# The Utsumi–Ichimaru local-field factor from two basis functions

## Conventions and premises

I work with an unpolarised three-dimensional electron gas at zero temperature, with density $n$, Fermi wave number $k_F=(3\pi^2n)^{1/3}$ and reduced wave number $Q=q/k_F$. In SI units the Coulomb interaction is $V_q=e^2/(\varepsilon_0q^2)$. I define the static local-field factor $G(Q)$ through the density response

$$\chi=\frac{\chi_0}{1-V_q(1-G)\chi_0},\tag{1}$$

where $\chi_0$ is the static Lindhard function. With the Bohr radius $a_0$ and $\lambda=4/(\pi k_Fa_0)$, it is given by

$$-V_q\chi_0=\frac{\lambda f}{Q^2},\qquad f=\frac{1+L}{2},\qquad L(Q)=\frac{4-Q^2}{4Q}\ln\left|\frac{2+Q}{2-Q}\right|.\tag{2}$$

By continuity, $L(0)=1$ and $L(2)=0$.

I impose two limits on $G$ as premises:

$$\lim_{Q\to0}\frac{G}{Q^2}=\gamma_0,\qquad \lim_{Q\to\infty}G=D\equiv1-g(0).\tag{3}$$

Here $\gamma_0$ is the long-wavelength coefficient and $g(0)$ is the pair distribution function at zero separation. I treat them as independent inputs. My third premise is the ansatz $G=R+PL$, with $R$ and $P$ polynomials in $Q^2$.

The general statement I want to reach is that the Utsumi–Ichimaru form

$$G=AQ^4+BQ^2+C+\left[AQ^4+\left(B+\tfrac83A\right)Q^2-C\right]L(Q)\tag{4}$$

satisfies (3) if and only if

$$B=\frac{9}{16}\gamma_0-\frac{3}{64}D-\frac{16}{15}A,\qquad C=-\frac34\gamma_0+\frac{9}{16}D-\frac{16}{5}A.\tag{5}$$

## The logarithm at both ends

For $Q<2$ I put $y=Q/2$ and expand the logarithm, which gives $L=(1-y^2)\sum_{j\ge0}y^{2j}/(2j+1)$. Collecting equal powers,

$$L=1-2\sum_{j\ge1}\frac{(Q/2)^{2j}}{4j^2-1}=1-\frac{Q^2}{6}-\frac{Q^4}{120}-\dots\tag{6}$$

Substitution in (2) shows that $L(4/Q)=-L(Q)$. For $Q>2$ I therefore have

$$L=-1+2\sum_{j\ge1}\frac{(2/Q)^{2j}}{4j^2-1}=-1+\frac{8}{3Q^2}+\frac{32}{15Q^4}+\frac{128}{35Q^6}+\dots\tag{7}$$

The sum $\sum_{j\ge1}1/(4j^2-1)$ telescopes to $1/2$, so both series converge at $Q=2$, to zero. All terms under the summation signs are positive. Hence $-1<L\le1$ and $0<f\le1$ at every finite $Q$.

## The admissible basis functions

I take $R=R_0+R_1Q^2+R_2Q^4$ and $P=P_0+P_1Q^2+P_2Q^4$. The limits (3) require that $G$ vanish at the origin and stay bounded at infinity. By (6), $G(0)=R_0+P_0$. By (7), the part of $G$ that grows at large $Q$ is

$$(R_2-P_2)\,Q^4+\left(R_1-P_1+\tfrac83P_2\right)Q^2 .$$

I set these three coefficients to zero and rename $R_2=A$, $R_1=B$, $R_0=C$. Then $P_2=A$, $P_1=B+\frac{8}{3}A$ and $P_0=-C$, which is the form (4). The term $\frac{8}{3}A$ is thus fixed by the need to cancel the $Q^2$ growth of $AQ^4L$.

Sorted by amplitude, (4) reads $G=Bu+Cv+Aw$, with

$$u=Q^2(1+L),\qquad v=1-L,\qquad w=Q^4+\left(Q^4+\tfrac83Q^2\right)L .$$

Constant polynomials admit $v$ alone, polynomials of first degree in $Q^2$ admit $u$ and $v$, and second degree adds $w$. From (6) and (7) I read off the two limits of each function:

| Function | Coefficient of $Q^2$ as $Q\to0$ | Value as $Q\to\infty$ |
|---|---|---|
| $u$ | $2$ | $8/3$ |
| $v$ | $1/6$ | $2$ |
| $w$ | $8/3$ | $416/45$ |

The last entry is the sum of $32/15$, from $Q^4L$, and $64/9$, from $\tfrac83Q^2L$.

## The smallest model: two functions

A single basis function has one amplitude and so fixes the ratio of the two limits. For $G=Cv$ the table gives $\gamma_0=C/6$ and $D=2C$, which forces $D=12\gamma_0$. Independent values of $\gamma_0$ and $D$ therefore need at least two functions, and I take

$$G_0=B_0u+C_0v .$$

The conditions (3) become a $2\times2$ linear system:

$$M\begin{pmatrix}B_0\\C_0\end{pmatrix}=\begin{pmatrix}\gamma_0\\D\end{pmatrix},\qquad M=\begin{pmatrix}2&1/6\\8/3&2\end{pmatrix}.$$

The determinant is $4-4/9=32/9$. It is nonzero, so there is one solution for every pair of inputs, and it follows from

$$M^{-1}=\frac{9}{32}\begin{pmatrix}2&-1/6\\-8/3&2\end{pmatrix}=\begin{pmatrix}9/16&-3/64\\-3/4&9/16\end{pmatrix}.$$

The amplitudes are

$$B_0=\frac{9}{16}\gamma_0-\frac{3}{64}D,\qquad C_0=-\frac34\gamma_0+\frac{9}{16}D.\tag{8}$$

Inserting them, I obtain the model in closed form:

$$G_0=\frac{3\gamma_0}{16}\left[3Q^2-4+(3Q^2+4)L\right]+\frac{3D}{64}\left[12-Q^2-(12+Q^2)L\right].\tag{9}$$

The first term carries the whole long-wavelength coefficient and vanishes at infinity. The second has no $Q^2$ term at the origin and carries the whole limit $D$. Comparing (8) with (5), I find that the four coefficients of $\gamma_0$ and $D$ in the general statement are the four entries of $M^{-1}$.

## Comparison with the three-function form

With $w$ included, the conditions (3) are equivalent to

$$M\begin{pmatrix}B\\C\end{pmatrix}=\begin{pmatrix}\gamma_0\\D\end{pmatrix}-A\begin{pmatrix}8/3\\416/45\end{pmatrix}.$$

The matrix is the same, so one more product completes the solution:

$$M^{-1}\begin{pmatrix}8/3\\416/45\end{pmatrix}=\begin{pmatrix}3/2-13/30\\-2+26/5\end{pmatrix}=\begin{pmatrix}16/15\\16/5\end{pmatrix}.$$

Thus $B=B_0-\frac{16}{15}A$ and $C=C_0-\frac{16}{5}A$, which is (5). Because $M$ is invertible, each step can be reversed, and (5) is both necessary and sufficient for any $A$.

The general form differs from my two-function model by a multiple of one fixed function:

$$G=G_0+Ah,\qquad h=w-\tfrac{16}{15}u-\tfrac{16}{5}v,$$

$$h=Q^4-\tfrac{16}{15}Q^2-\tfrac{16}{5}+\left(Q^4+\tfrac85Q^2+\tfrac{16}{5}\right)L.\tag{10}$$

The series (6) and (7) give $h\simeq128Q^4/75$ at small $Q$ and $h\simeq8192/(525Q^2)$ at large $Q$. So $h$ contributes to neither limit in (3), and those limits leave $A$ free.

The same series fix the sign of $h$. Below $Q=2$, every term beyond $Q^4$ is a product of a positive coefficient of the polynomial multiplying $L$ and a negative coefficient of (6). Hence $h/Q^4$ falls monotonically from $128/75$ to $h(2)/16=8/15$. Above $Q=2$, the surviving terms are inverse powers with positive coefficients, so $h$ falls monotonically from $128/15$ to zero. Together these give

$$0<h\le\tfrac{512}{75}Q^2\qquad\text{for }Q>0.\tag{11}$$

Raising $A$ at fixed $\gamma_0$ and $D$ therefore raises $G$ at every $Q>0$.

At $Q=2$ the function $L$ vanishes, so $G(2)=2^{4}A+2^{2}B+C$, while the polynomial multiplying $L$ is $P(2)=\frac{80}{3}A+4B-C$. With (5) these become

$$G(2)=\frac32\gamma_0+\frac38D+\frac{128}{15}A,\qquad P(2)=3\gamma_0-\frac34D+\frac{128}{5}A.\tag{12}$$

A prescribed value of $G(2)$ would thus fix $A$. In particular, $G(2)$ exceeds the limit $D$ if and only if $A>A_*=\frac{15}{128}\left(\frac{5}{8}D-\frac{3}{2}\gamma_0\right)$.

## Numbers

I assume $\gamma_0=$ 0.26 and $g(0)=$ 0.2 as model parameters, so that $D=$ 0.80. For the three-function form I assume $A=$ 0.029. The two-function model has $B_0=$ 0.10875 and $C_0=$ 0.25500, and (5) gives $B=$ 0.07782 and $C=$ 0.16220. I evaluate $G_0$ from (9), $h$ from (10) and $G$ from (4):

| $Q$ | $G_0$ | $h$ | $G$ |
|---|---|---|---|
| 1 | 0.2432 | 1.512 | 0.2871 |
| 3/2 | 0.4938 | 6.195 | 0.6735 |
| 2 | 0.6900 | 8.533 | 0.9375 |
| 3 | 0.7484 | 2.079 | 0.8087 |
| 10 | 0.7955 | 0.158 | 0.8001 |

At $Q=$ 0.05 I find $G_0/Q^2=$ 0.25996 and $G/Q^2=$ 0.26008, both close to $\gamma_0$. At $Q=$ 50 I find $G_0=$ 0.79982 and $G=$ 0.80000, both close to $D$. The threshold is $A_*=$ 0.0129, which lies between zero and the assumed $A$. At $Q=2$ the two-function model is therefore below its large-$Q$ limit, and the three-function form is above it.

Compared with the two-function model $G_0$, which stays below $D$, the three-function form $G$ with $A=$ 0.029 rises to a peak above $D$ just short of $Q=2$. I plot both against $Q$ at the same $\gamma_0=$ 0.26 and $D=$ 0.80. The curves merge at small and at large $Q$, and the gap between them, $Ah$, is largest near $Q=2$, where the limits (3) do not fix the local-field factor.

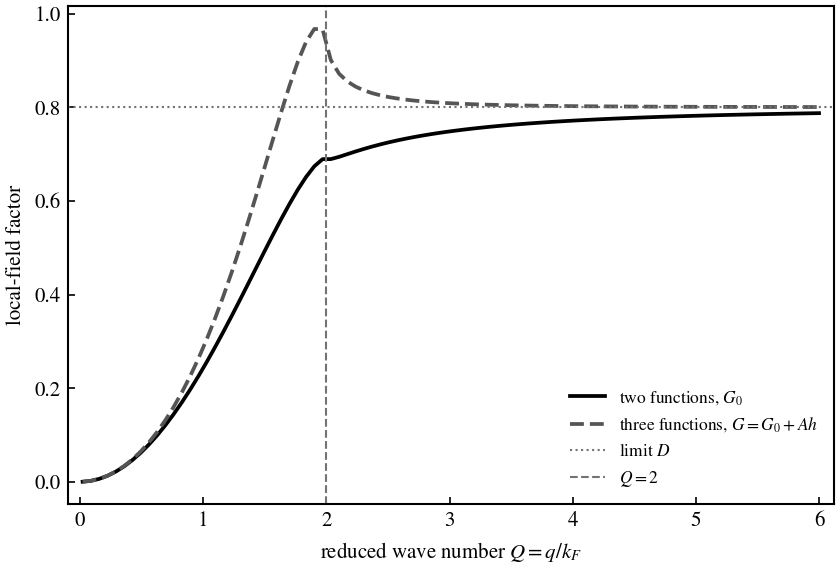

## Pair potential in a model of liquid aluminium

I model the liquid as ions of valence $Z=$ 3 at an assumed number density of 53 nm$^{-3}$, immersed in the electron gas that neutralises them. Each ion acts on the electrons through an empty-core pseudopotential, with transform $-ZV_q\cos(qr_c)$ and an assumed core radius $r_c=$ 0.06 nm. All results below belong to this model. Its parameters give $k_F=$ 16.76 nm$^{-1}$, $\lambda=$ 1.436 and $x_c\equiv k_Fr_c=$ 1.006.

To second order in the pseudopotential, the pair interaction is the direct repulsion $Z^2V_q$ plus $\chi$ times the square of the pseudopotential. With (1) and (2),

$$\tilde\varphi(q)=Z^2V_q\left[1-W\cos^2(Qx_c)\right],\qquad W\equiv-V_q\chi=\frac{1}{Q^2/(\lambda f)+1-G}.\tag{13}$$

Before transforming this I need $W$ to have no pole on the real axis. The amplitudes $B_0$ and $C_0$ are positive here and $A\ge0$. The bounds $u\le2Q^2$, $v\le2$, $f\le1$ and (11) then give

$$\frac1W\ge(1-2C_0)+\left(\frac1\lambda-2B_0-\frac{512}{75}A\right)Q^2 .$$

The first bracket is 0.490. The second is 0.281 at the assumed $A$ and larger at $A=0$, so $W$ is positive and finite in both cases. Since $h>0$, going from $G_0$ to $G$ raises $W$ at every $Q>0$ and lowers $\tilde\varphi$ wherever the cosine is nonzero.

At small $Q$, $W=1-(1/\lambda-\gamma_0)Q^2+\dots$, and therefore

$$\tilde\varphi(0)=\frac{Z^2e^2}{\varepsilon_0k_F^2}\left(x_c^2+\frac1\lambda-\gamma_0\right).$$

This is independent of $A$ and equals 0.839 eV nm$^3$ for both local-field factors.

With $x=k_Fr$ and $E_0=Z^2e^2k_F/(4\pi\varepsilon_0)=$ 217.2 eV, the three-dimensional Fourier transform of (13) is

$$\varphi(r)=\frac{E_0}{x}\left[1-\frac2\pi\int_0^\infty W\cos^2(Qx_c)\,\frac{\sin Qx}{Q}\,dQ\right].\tag{14}$$

I evaluate the integral by quadrature up to $Q=$ 20, with a break point at $Q=2$:

| $r$ (nm) | $\varphi$ with $G_0$ (meV) | $\varphi$ with $G$ (meV) | Change (meV) |
|---|---|---|---|
| 0.28 | 30.3 | 69.0 | 38.7 |
| 0.32 | 34.4 | 78.5 | 44.1 |
| 0.4 | 3.9 | 14.2 | 10.3 |
| 0.5 | 0.2 | -0.7 | -0.9 |

For ions at $T=$ 1000 K, the change in the first row has a magnitude of 0.45 $k_BT$.

## The Friedel tail

By the asymptotic theorem for Fourier integrals, the large-$x$ behaviour of (14) is set by the origin and by the non-analytic points of the integrand. The product $W\cos^2(Qx_c)$ is even and analytic about $Q=0$, where it equals one. The origin therefore contributes $\pi/2$ to the integral and cancels the bare Coulomb term.

The remaining point is $Q=2$. With $\delta=Q-2$, the leading singular part of $L$ there is $\tfrac12\delta\ln|\delta|$. It enters $W$ through both $f=(1+L)/2$ and $G=R+PL$. Differentiating (13) with respect to $L$ at $Q=2$, $L=0$, I find that $W$ contains the term $\tfrac12K\delta\ln|\delta|$, with

$$K=\frac{8/\lambda+P(2)}{\left[8/\lambda+1-G(2)\right]^2}.\tag{15}$$

The other singular terms carry higher powers of $\delta$ and give contributions that decay faster in $x$. With a convergence factor $e^{-\eta|\delta|}$ and $\eta\to0^+$,

$$\int_{-\infty}^{\infty}\delta\ln|\delta|\,\sin[(2+\delta)x]\,d\delta=-\frac{\pi\cos2x}{x^2}.$$

Inserting this in (14), with $1/Q=1/2$ at the singular point, gives the leading term at large $r$:

$$\varphi(r)\simeq\varphi_F\,\frac{\cos2k_Fr}{(k_Fr)^3},\qquad \varphi_F=\tfrac12E_0K\cos^2(2x_c).$$

Equations (12) and (15) give the amplitude in closed form for both cases:

| Local-field factor | $G(2)$ | $P(2)$ | $K$ | $\varphi_F$ (eV) |
|---|---|---|---|---|
| Two functions | 0.6900 | 0.1800 | 0.1662 | 3.28 |
| Three functions | 0.9375 | 0.9224 | 0.2045 | 4.04 |

A positive $A$ raises the numerator of (15) through $P(2)$ and lowers its denominator through $G(2)$. In this model the two local-field factors share the limits (3) and the value $\tilde\varphi(0)$, while the term $Ah$ multiplies the Friedel amplitude by 1.23.